Claim: in an n-type Mott–Schottky plot, the Helmholtz layer takes control of the intercept once its shift exceeds $kT/e$. Since that shift is $e\varepsilon N/(2C_H^2)$, the takeover density scales as $C_H^2$, and doubling the Helmholtz capacitance $C_H$ postpones it fourfold.

The curves test this for a model tin dioxide electrode with donor density $N$, relative permittivity $\varepsilon/\varepsilon_0=12$ and an ideal parabolic band of 0.3 electron masses, all rough values. The extrapolated zero lies positive of flat band by the blue value minus the Helmholtz value.

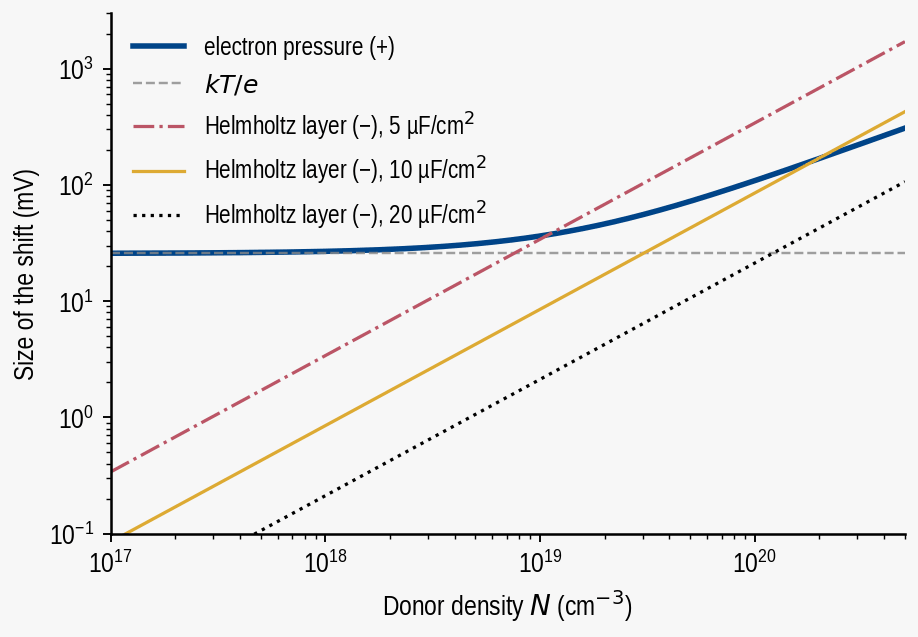

Along the grey dashed line the claim holds: the three Helmholtz lines cross it at densities a factor of four apart. But the term to be beaten is the blue curve, the interior electron pressure divided by $eN$, and it leaves the dashed line as the electrons become degenerate. Follow the blue curve instead. Its crossings with the salmon and yellow lines are more than a decade apart, and the dotted line does not reach it within the frame.

The limiting law follows from two slopes. In a degenerate parabolic band the pressure term is two fifths of the Fermi energy over $e$, so it grows as $N^{2/3}$. The Helmholtz shift grows as $N/C_H^2$. Their ratio therefore gains only $N^{1/3}/C_H^2$, and the takeover density obeys

$$N_\times\propto C_H^{6}.$$

Doubling $C_H$ now costs a factor of 64, not 4. The salmon-to-yellow step falls between the two because the salmon crossing sits where the blue curve has only begun to rise. From the yellow crossing onwards the sixth power is a good guide. It sends the dotted line's crossing to about $10^{22}$ cm⁻³, a sizeable fraction of all the tin sites and no longer doping in any useful sense.

Now take a film with $N=4\times10^{20}$ cm⁻³ and $C_H=12$ µF/cm². On which side of flat band is its zero? Read the density of the yellow–blue crossing and multiply by $1.2^6\approx3$. The film lies below the result, so electron pressure still wins and the zero is positive of flat band. The curves confirm it: at the film's density, divide the yellow value by $1.2^2=1.44$, and it drops from above the blue curve to below it. A 20% change in $C_H$ has reversed the sign of the correction.

All this concerns a line fitted in full depletion, behind a blocking contact and with constant $C_H$. At these densities that requires band bending well above the Fermi energy, which is already 0.26 eV at $10^{20}$ cm⁻³; a fit starting lower adds a shift of its own.